# Crack-free width of a mismatched stripe: the stress along its length

## Statement

A long stripe of width $L$ is bonded to a mismatched substrate that would put a continuous film under a tensile stress $\sigma_0$. In the shear-lag model the stress across the stripe peaks on the centre line at $\sigma_0[1-\operatorname{sech}(L/2l)]$, where $l$ is the stress-transfer length. For a crack strength $0<\sigma_c<\sigma_0$, this stress stays at or below $\sigma_c$ up to the width

$$L_0=2l\operatorname{arcosh}\frac{1}{\delta},\qquad \delta=1-\frac{\sigma_c}{\sigma_0}. \tag{1}$$

Taking $L_0$ as the maximum crack-free width assumes that **the stress across the stripe reaches the strength first**. The assumption holds when the mismatch acts across the stripe and vanishes along it. When the mismatch is equal in both directions, the stress along the stripe is the larger one, and the maximum crack-free width is

$$L_1=2l\operatorname{arcosh}\frac{\nu}{\delta}\qquad(\delta<\nu), \tag{2}$$

where $\nu$ is the in-plane Poisson ratio of the film. For $\delta\ge\nu$ no width is crack-free. For $\delta\ll\nu$ the first correction is a loss of width that does not depend on the strength:

$$L_1-L_0=-2l\ln\frac{1}{\nu}-\frac{l\delta^2}{2}\left(\frac{1}{\nu^2}-1\right)+O\!\left(\frac{l\delta^4}{\nu^4}\right). \tag{3}$$

For the model of a GaN stripe 2 µm thick on patterned Si(111) specified below, the limit falls from 29.9 µm to 15.1 µm.

## Premises

The stripe has thickness $h$, occupies $|x|\le L/2$ and is infinitely long in $y$. Its hexagonal $c$ axis lies along the surface normal $z$. Tension is positive.

1. The film is a linear elastic membrane: it does not bend, its stresses are uniform through the thickness, and $\sigma_{zz}=0$.
2. The mismatch strains $\varepsilon_x$ and $\varepsilon_y$ are uniform. They are the elastic strains of a film that follows the substrate without relaxing. The displacement $u(x)$ is measured from that state, and no displacement depends on $y$.
3. The film is tied to a rigid base by a layer that exerts a restoring force $ku$ per unit area. This layer neither slips nor breaks. The side faces of the stripe are free.
4. The stripe is intact as long as its largest principal stress nowhere exceeds $\sigma_c$, which is the same for all in-plane directions. A crack opens normal to that stress.

The model is symmetric under $y\to-y$, so $\sigma_{xy}=0$, and $\sigma_{xx}$ and $\sigma_{yy}$ are principal stresses.

## The two stresses

The in-plane elastic strains are $e_{xx}=\varepsilon_x+u'$ and $e_{yy}=\varepsilon_y$. The condition $\sigma_{zz}=0$ gives $e_{zz}=-(C_{13}/C_{33})(e_{xx}+e_{yy})$, where $C_{ij}$ are the elastic constants of the film. Hooke's law then reduces to $\sigma_{xx}=Q(e_{xx}+\nu e_{yy})$ and $\sigma_{yy}=Q(e_{yy}+\nu e_{xx})$, with

$$Q=C_{11}-\frac{C_{13}^2}{C_{33}},\qquad \nu=\frac{C_{12}-C_{13}^2/C_{33}}{Q}. \tag{4}$$

We take $0<\nu<1$. In terms of the unrelaxed stresses $\sigma_0=Q(\varepsilon_x+\nu\varepsilon_y)$ and $\sigma_{0y}=Q(\varepsilon_y+\nu\varepsilon_x)$,

$$\sigma_{xx}=\sigma_0+Qu',\qquad \sigma_{yy}=\sigma_{0y}+\nu Qu'. \tag{5}$$

A contraction across the stripe therefore relieves $\sigma_{yy}$ by $\nu$ times the amount by which it relieves $\sigma_{xx}$.

Force balance on a slice of the film reads $h\,d\sigma_{xx}/dx=ku$, or

$$u''=\frac{u}{l^2},\qquad l=\sqrt{\frac{Qh}{k}}.$$

The solution with $\sigma_{xx}(\pm L/2)=0$ is

$$u=-\frac{\sigma_0 l}{Q}\,\frac{\sinh(x/l)}{\cosh(L/2l)},$$

and Eq. (5) gives

$$\sigma_{xx}=\sigma_0\left[1-\frac{\cosh(x/l)}{\cosh(L/2l)}\right],\qquad \sigma_{yy}=\sigma_{0y}-\nu\sigma_0\frac{\cosh(x/l)}{\cosh(L/2l)}. \tag{6}$$

Both stresses peak at $x=0$, and both peaks grow with $L$. The condition $\sigma_{xx}(0)\le\sigma_c$ is $\operatorname{sech}(L/2l)\ge\delta$, which yields Eq. (1).

## Where the assumption enters

The stress field (6) does not use the assumption. It enters in the last step, where premise 4 is applied to $\sigma_{xx}$ and not to $\sigma_{yy}$. At $L=L_0$ the peak stress along the stripe is $\sigma_{0y}-\nu\sigma_0\delta$. Since this peak grows with $L$, Eq. (1) is the crack-free limit if and only if

$$\sigma_{0y}\le\sigma_c+\nu(\sigma_0-\sigma_c). \tag{7}$$

For $\varepsilon_y=0$ we have $\sigma_{0y}=\nu\sigma_0$, and condition (7) is met with a margin $(1-\nu)\sigma_c$.

For $\varepsilon_x=\varepsilon_y=\varepsilon$ we have $\sigma_{0y}=\sigma_0=Q(1+\nu)\varepsilon$, and condition (7) is violated by $(1-\nu)(\sigma_0-\sigma_c)$. This is the case for the thermal mismatch of a $c$-oriented hexagonal film on a cubic (111) substrate. Thermal expansion is a symmetric second-rank tensor, so it is isotropic in a plane normal to a threefold or sixfold axis, and both crystals have such an axis along $z$.

## Dropping the assumption

With equal mismatch strains, Eq. (6) gives

$$\sigma_{yy}-\sigma_{xx}=(1-\nu)\,\sigma_0\frac{\cosh(x/l)}{\cosh(L/2l)}>0.$$

The largest principal stress is thus $\sigma_{yy}$ at every point, and the first crack runs across the stripe. The peak value is

$$\sigma_{yy}(0)=\sigma_0\left[1-\nu\operatorname{sech}\frac{L}{2l}\right]. \tag{8}$$

The stripe is intact while $\operatorname{sech}(L/2l)\ge\delta/\nu$, which proves Eq. (2) for $\delta<\nu$. As $L\to0$ the peak (8) falls to $(1-\nu)\sigma_0$, the stress of a strip that is free across its width but held along its length. A strength at or below this value, that is $\delta\ge\nu$, is exceeded at every positive width.

To obtain the correction, use $\operatorname{arcosh}(1/q)=\ln[(1+\sqrt{1-q^2})/q]$ with $q=\delta/\nu$ and with $q=\delta$, and subtract:

$$L_1-L_0=2l\ln\nu+2l\ln\frac{1+\sqrt{1-\delta^2/\nu^2}}{1+\sqrt{1-\delta^2}}. \tag{9}$$

The expansion $\ln(1+\sqrt{1-q^2})=\ln2-q^2/4+O(q^4)$ turns Eq. (9) into Eq. (3). Because $\delta/\nu>\delta$, the second logarithm in Eq. (9) is negative. The first correction $2l\ln(1/\nu)$ is therefore a lower bound on the loss of width.

## Size of the correction for GaN on patterned Si(111)

The stripe has $h=2$ µm. For GaN we use the compiled values $C_{11}=390$ GPa and $C_{33}=398$ GPa (Oses 2018), with assumed values $C_{12}=140$ GPa and $C_{13}=100$ GPa. Equation (4) gives $Q=365$ GPa and $\nu=0.315$.

The silicon ridge under the stripe is modelled as the layer of premise 3. It has an assumed height $d=3$ µm, deforms in simple shear and carries no in-plane load, so that $k=G/d$ with $G$ its shear modulus. Take $x$ along $[1\bar10]$. A shear $\gamma$ of the (111) planes in this direction has the nonzero strains $e_{11}=-e_{22}=\gamma/\sqrt6$ and $e_{13}=-e_{23}=\gamma/(2\sqrt6)$ in the cubic axes. Equating its energy density to $G\gamma^2/2$ gives

$$G=\tfrac13\left(C_{11}^{\rm Si}-C_{12}^{\rm Si}+C_{44}^{\rm Si}\right).$$

The compiled values of these three constants are 165.64, 63.94 and 79.51 GPa (Oses 2018). Hence $G=60.4$ GPa and $l=6.02$ µm.

An assumed equal mismatch strain $\varepsilon=0.002$ gives $\sigma_0=0.959$ GPa, and an assumed strength $\sigma_c=0.8$ GPa gives $\delta=0.166$. The widths that follow rest on these assumed parameters and are results of the model.

Equation (1) gives $L_0=29.9$ µm. At that width the stress along the stripe peaks at 0.909 GPa, which is 14% above the strength. Equation (2) gives $L_1=15.1$ µm, a loss of 14.8 µm, or about half the width. The first correction in Eq. (3) accounts for 13.9 µm of the loss and the $\delta^2$ term for 0.76 µm.

The table repeats the calculation for four assumed strengths.

| $\sigma_c$ (GPa) | $\delta$ | $L_0$ (µm) | $L_0-2l\ln(1/\nu)$ (µm) | $L_1$ (µm) | $L_1/L_0$ |
|---|---|---|---|---|---|
| 0.9 | 0.0620 | 41.8 | 27.9 | 27.8 | 0.66 |
| 0.8 | 0.166 | 29.9 | 16.0 | 15.1 | 0.51 |
| 0.7 | 0.270 | 23.9 | 9.9 | 6.8 | 0.29 |
| 0.6 | 0.375 | 19.7 | not applicable | none | not applicable |

In the last row the strength lies below $(1-\nu)\sigma_0=0.657$ GPa, so the model stripe cracks at any width although Eq. (1) returns a finite one. In the other rows the ratio $L_1/L_0=\operatorname{arcosh}(\nu/\delta)/\operatorname{arcosh}(1/\delta)$ does not contain $l$. At fixed $\nu$ and $\delta$, a change of film thickness or ridge height scales both widths by the same factor and leaves the relative correction unchanged.

The strength $\sigma_c$ is varied continuously in the plot, which shows $L_0$, $L_1$ and the first-corrected width $L_0-2l\ln(1/\nu)$ at fixed $\sigma_0=0.959$ GPa, $\nu=0.315$ and $l=6.02$ µm. As $\sigma_c$ approaches $\sigma_0$, the loss of width tends to the constant 13.9 µm and the first correction is sufficient. At lower strengths $L_1$ drops below this estimate and reaches zero at $(1-\nu)\sigma_0=0.657$ GPa, where Eq. (1) still allows a width of 22.0 µm.

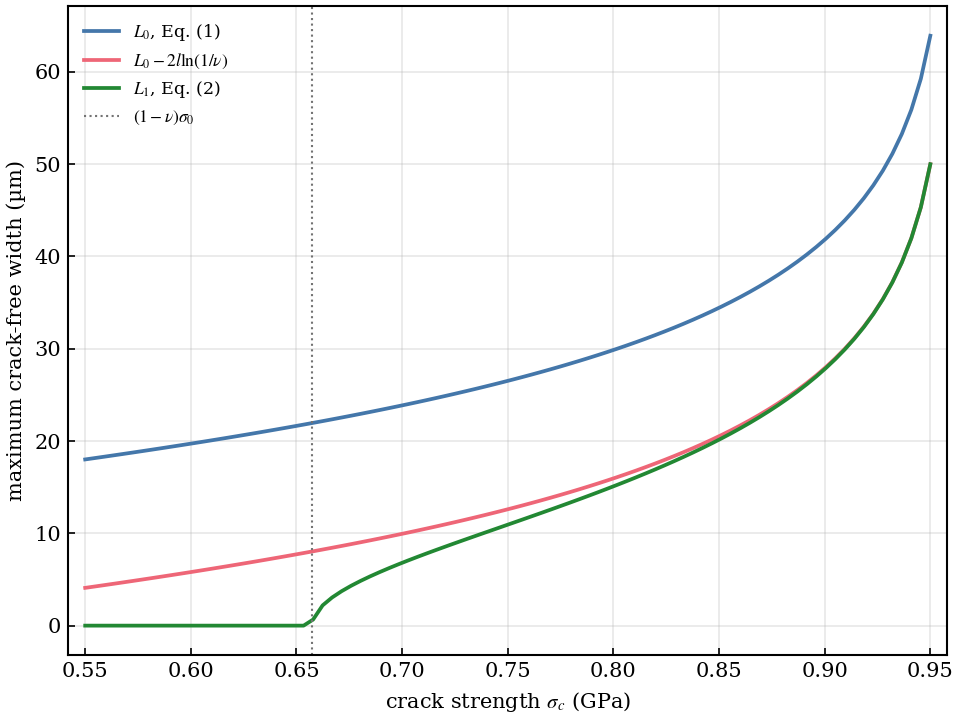

